# Ion temperature limit on ionised sputtering to the via floor

**Result.** Metal ions enter a round via of depth $L$, diameter $d$ and aspect ratio $a=L/d$. Each has axial energy $E$ at the mouth, and their transverse velocities are Maxwellian with temperature $T$. The direct ion flux $J_c$ at the centre of the floor, divided by the incident flux $J_0$, is

$$F_c=\frac{J_c}{J_0}=1-e^{-q},\qquad q=\frac{E}{4a^2kT}=\frac{a_T^2}{a^2},\qquad a_T=\sqrt{\frac{E}{4kT}} .$$

At $a=a_T$ the direct flux at the centre has fallen to $1-1/e$ of the incident flux. A smaller permitted loss is used up at a smaller aspect ratio.

**Premises.**

- The via is a straight circular cylinder of radius $R=d/2$ with a flat floor, and its shape is fixed.
- The incident flux $J_0$ is counted per unit area of the mouth plane. It is steady, and it has the same value and the same velocity distribution at every point of the opening.
- Inside the via there are no collisions and no fields, so ions fly in straight lines.
- An ion that meets the sidewall is removed from the count. "Direct" refers to ions that reach the floor without such a contact.
- $M$ is the ion mass, $u$ the axial speed with $E=Mu^2/2$, $\mathbf w$ the transverse velocity with magnitude $w$, and $k$ the Boltzmann constant.

## Problem 1. Which ions reach the centre?

Find the transverse speeds with which an ion can reach the centre of the floor directly.

### Solution

**Answer.** The condition is

$$w<\frac{u}{2a},$$

so the slope $w/u$ of the path against the axis must be smaller than $1/(2a)$.

**Proof.** The flight from mouth to floor lasts $\tau=L/u$. During this time the ion moves sideways by $\mathbf w\tau$. An ion that lands at the centre therefore crossed the mouth plane at the point $-\mathbf w\tau$, measured from the axis. This point lies within the opening if $w\tau<R$, that is, if

$$\frac{wL}{u}<\frac d2 .$$

Division by $L$ and multiplication by $u$ give the stated condition.

The condition is also sufficient. A cylinder is convex, so the straight segment from a point of the opening to a point of the floor stays inside it and does not cross the sidewall. The limiting speed $w=u/(2a)$ is a circle in the plane of transverse velocities. It has no area and carries no flux.

## Problem 2. The direct flux at the centre

Derive $F_c$ for the Maxwellian distribution of transverse velocities

$$g(\mathbf w)=\frac{M}{2\pi kT}\exp\left(-\frac{Mw^2}{2kT}\right),\qquad \int g\,d^2w=1 .$$

### Solution

**Answer.** $F_c=1-\exp[-E/(4a^2kT)]$. The ion mass cancels.

**Proof.** All ions have the same axial speed, so $g$ describes the shares of the flux as well as the shares of the density. The ions with transverse velocity in $d^2w$ carry the flux $J_0\,g\,d^2w$ through every part of the opening. On the way down they all shift by the same vector $\mathbf w\tau$. A common shift leaves the number of arrivals per area and time unchanged. Such a class therefore contributes $J_0\,g\,d^2w$ at the centre if it meets the condition of Problem 1, and nothing otherwise.

Summing over the admitted classes in polar coordinates, with $d^2w=2\pi w\,dw$, gives

$$F_c=\int_0^{u/(2a)}\frac{Mw}{kT}\,e^{-Mw^2/(2kT)}\,dw
=1-\exp\left(-\frac{Mu^2}{8a^2kT}\right).$$

Since $Mu^2=2E$, the exponent is $-E/(4a^2kT)$. Mass and axial speed enter through $E$ alone.

## Problem 3. The temperature limit

Give the geometrical meaning of $a_T$. Then find the largest aspect ratio, the highest temperature and the lowest energy at which the centre still receives a required fraction $f$ of the incident flux, with $0<f<1$.

### Solution

**Answer.** At $a=a_T$ the root-mean-square sideways drift during the flight equals the via radius. With $\Lambda=\ln[1/(1-f)]$, the requirement $F_c\ge f$ is equivalent to each of

$$a\le\frac{a_T}{\sqrt{\Lambda}},\qquad
kT\le\frac{E}{4a^2\Lambda},\qquad
E\ge 4a^2kT\,\Lambda .$$

**Proof.** The Maxwellian distribution has $\langle w^2\rangle=2kT/M$, and the axial speed obeys $u^2=2E/M$. The root-mean-square drift is therefore

$$r_{\rm rms}=\frac{L}{u}\sqrt{\langle w^2\rangle}=L\sqrt{\frac{kT}{E}} .$$

Divided by the radius $R=L/(2a)$ it is

$$\frac{r_{\rm rms}}{R}=2a\sqrt{\frac{kT}{E}}=\frac{a}{a_T},$$

which equals 1 at $a=a_T$.

For the second part, $1-e^{-q}\ge f$ means $e^{-q}\le 1-f$, hence $q\ge\Lambda$. Inserting $q=E/(4a^2kT)$ and solving for $a$, $kT$ or $E$ gives the three forms.

**Consequences.** At $a=a_T$ one has $q=1$ and $F_c=1-1/e$, which is 0.632. If the permitted loss $1-f$ is smaller than $1/e$, then $\Lambda>1$ and the permitted aspect ratio lies below $a_T$. Doubling the aspect ratio at fixed $f$ requires four times the energy or one quarter of the temperature.

## Problem 4. Vias much deeper than the limit

Bound $F_c$ from both sides by powers of $q$, and find its dependence on the aspect ratio as $a/a_T\to\infty$.

### Solution

**Answer.** For every $q>0$,

$$q-\frac{q^2}{2}<F_c<q,$$

and $F_c$ approaches $a_T^2/a^2=E/(4a^2kT)$ in the sense that the ratio of the two tends to 1.

**Proof.** Write $F_c=\int_0^q e^{-t}\,dt$. For $t>0$ the integrand is smaller than 1, so $F_c<q$. Integrating $e^{-t}<1$ from 0 to $t$ gives $1-e^{-t}<t$, hence $e^{-t}>1-t$. Integrating this from 0 to $q$ gives the lower bound.

Dividing the bounds by $q$ yields

$$1-\frac q2<\frac{F_c}{q}<1 .$$

As $a/a_T\to\infty$, $q=a_T^2/a^2$ tends to 0, and the ratio is squeezed to 1. In this limit the direct flux at the centre is proportional to the axial energy, and inversely proportional to the temperature and to the square of the aspect ratio.

## Problem 5. The rest of the floor

Show that no point of the floor receives more direct flux than the centre. Find the fraction $F_r$ at the rim of the floor and the average $F_m$ over the floor.

### Solution

**Answer.** With the modified Bessel functions $I_0$ and $I_1$,

$$F_r=\frac12\left[1-e^{-2q}I_0(2q)\right],\qquad
F_m=1-e^{-2q}\left[I_0(2q)+I_1(2q)\right].$$

The share $1-F_m$ of the ions that enter the via ends on the sidewall.

**Proof: reduced drift.** Let $\boldsymbol\ell=\mathbf w\tau/R$ be the drift in units of the radius. Then $w=\ell u/(2a)$ and $Mw^2/(2kT)=q\ell^2$, so the normalised distribution of the drift is

$$h(\boldsymbol\ell)=\frac q\pi\,e^{-q\ell^2}.$$

A floor point at position $\mathbf p$, in units of $R$, receives the ions for which $\mathbf p-\boldsymbol\ell$ lies in the unit disc. The admitted drifts fill a unit disc $D_p$ centred at $\mathbf p$.

**Proof: the centre is the maximum.** The discs $D_p$ and $D_0$ have equal areas. The part of $D_0$ outside $D_p$ therefore has the same area as the part of $D_p$ outside $D_0$. In the first part $\ell\le1$ and $h\ge(q/\pi)e^{-q}$. In the second part $\ell\ge1$ and $h\le(q/\pi)e^{-q}$. The integral of $h$ over $D_p$ is thus no larger than that over $D_0$, which is $F_c$.

**Proof: the rim.** For $|\mathbf p|=1$ the origin lies on the edge of $D_p$. Measured from the origin at an angle $\varphi$ to $\mathbf p$, the disc extends to $\ell=2\cos\varphi$ for $-\pi/2<\varphi<\pi/2$. Integrating over $\ell$ first gives

$$F_r=\frac1{2\pi}\int_{-\pi/2}^{\pi/2}\left(1-e^{-4q\cos^2\varphi}\right)d\varphi .$$

With $4\cos^2\varphi=2+2\cos2\varphi$ and

$$I_n(z)=\frac1\pi\int_0^\pi e^{z\cos\theta}\cos(n\theta)\,d\theta ,$$

the stated form follows, because $I_0$ is even in its argument.

**Proof: the average.** Ions with drift $\ell<2$ enter evenly over the opening. The share that lands on the floor is $A(\ell)/\pi$, where $A$ is the overlap area of two unit discs whose centres are $\ell$ apart:

$$A(\ell)=4\int_{\ell/2}^1\sqrt{1-x^2}\,dx,\qquad
A'(\ell)=-2\sqrt{1-\ell^2/4}.$$

For $\ell\ge2$ the overlap vanishes. The average is the integral of $A(\ell)/\pi$ with the weight $2q\ell e^{-q\ell^2}$. Integration by parts, with $1-e^{-q\ell^2}$ as the integral of the weight, leaves no boundary terms:

$$F_m=\frac2\pi\int_0^2\left(1-e^{-q\ell^2}\right)\sqrt{1-\ell^2/4}\;d\ell .$$

Substituting $\ell=2\sin\varphi$ turns this into

$$F_m=\frac4\pi\int_0^{\pi/2}\left(1-e^{-4q\sin^2\varphi}\right)\cos^2\varphi\,d\varphi .$$

With $4\sin^2\varphi=2-2\cos2\varphi$ and $2\cos^2\varphi=1+\cos2\varphi$, the integral formula for $I_n$ gives the stated average. Every entering ion reaches either the floor or the sidewall, which fixes the sidewall share.

## Problem 6. Unequal axial energies

Let the axial energies of the incident flux be distributed about the mean $E$, while the transverse temperature is the same at every axial energy. Compare the direct flux at the centre with that of ions which all have energy $E$. Evaluate it for two equal flux shares at $E(1+s)$ and $E(1-s)$, with $0<s<1$.

### Solution

**Answer.** A spread at fixed mean energy lowers the direct flux at the centre. For the two equal shares,

$$F_s=1-e^{-q}\cosh(sq),$$

where $q$ is formed with the mean energy.

**Proof.** Problem 2 applies separately to the ions of each axial energy $\varepsilon$. Their fraction is $1-e^{-c\varepsilon}$ with $c=1/(4a^2kT)$. Its second derivative with respect to $\varepsilon$ is $-c^2e^{-c\varepsilon}<0$, so it is a strictly concave function. By Jensen's inequality its flux-weighted mean is smaller than its value at the mean energy whenever the energies are not all equal.

For the two shares,

$$F_s=1-\frac12\left[e^{-q(1+s)}+e^{-q(1-s)}\right]=1-e^{-q}\cosh(sq).$$

Since $\cosh(sq)>1$, this is smaller than $F_c$.

## Problem 7. Tantalum ions in a deep via

Tantalum ions arrive with $E=$ 100 eV and $kT=$ 0.5 eV at a via of aspect ratio 15. Find the direct flux at the centre, at the rim and on average. Find also what would be needed for a centre fraction $f=$ 0.9.

### Solution

**Answer.** The centre of the floor receives the fraction 0.199 of the incident flux. The via is deeper than the characteristic aspect ratio $a_T=$ 7.07.

**Calculation.** The transverse energy $kT$ corresponds to a temperature of 5800 K. The exponent is

$$q=\frac{E}{4a^2kT},$$

with the value 0.222. The path slope admitted at the centre is $1/(2a)=$ 0.0333, while the root-mean-square slope of the incident ions is $\sqrt{kT/E}=$ 0.0707. Their root-mean-square drift is therefore 2.12 via radii.

| Direct flux divided by incident flux | Formula | Value |
|---|---|---|
| Centre of the floor | $1-e^{-q}$ | 0.199 |
| Average over the floor | $1-e^{-2q}[I_0(2q)+I_1(2q)]$ | 0.181 |
| Rim of the floor | $[1-e^{-2q}I_0(2q)]/2$ | 0.163 |

Of the ions that enter the via, the share 0.819 strikes the sidewall. The upper bound of Problem 4 is $q$ itself, and $F_c$ lies below it by 10.3 percent of $q$.

The plot below shows the three fractions against the aspect ratio, with $E=$ 100 eV and $kT=$ 0.5 eV held fixed. Towards shallow vias the centre receives nearly the full incident flux and the rim only about half of it. Beyond $a_T$ all three fractions continue to fall, and the curves draw together.

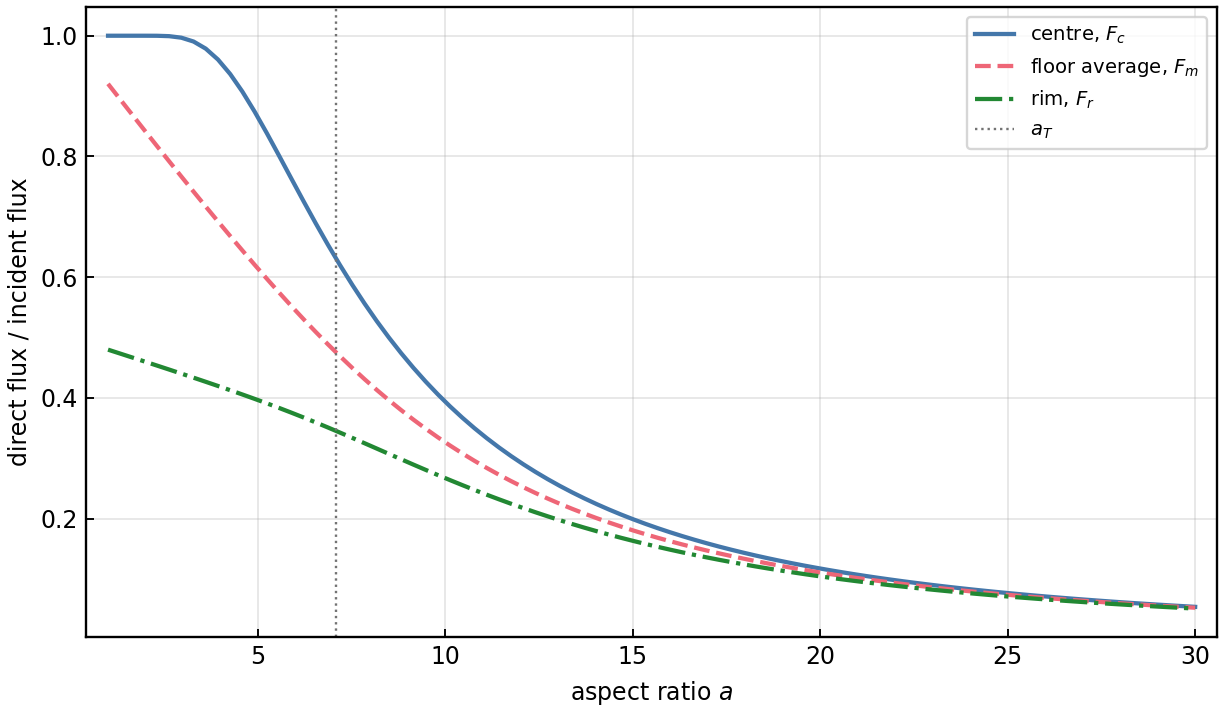

If the energies are split into two equal flux shares with an assumed relative offset $s=$ 0.3 about the same mean, the centre fraction of this model becomes 0.197.

**Requirement for the higher fraction.** For $f=$ 0.9 the logarithm is $\Lambda=$ 2.30. Problem 3 then gives three alternatives, each with the other two quantities held at their given values:

- lower the transverse energy $kT$ to 0.0483 eV, which is a temperature of 560 K;
- raise the axial energy to 1040 eV;
- reduce the aspect ratio to 4.66.

Under the stated premises, the transverse temperature thus limits direct deposition at the given energy: the mean sideways drift exceeds the via radius, and more ions end on the sidewall than on the floor.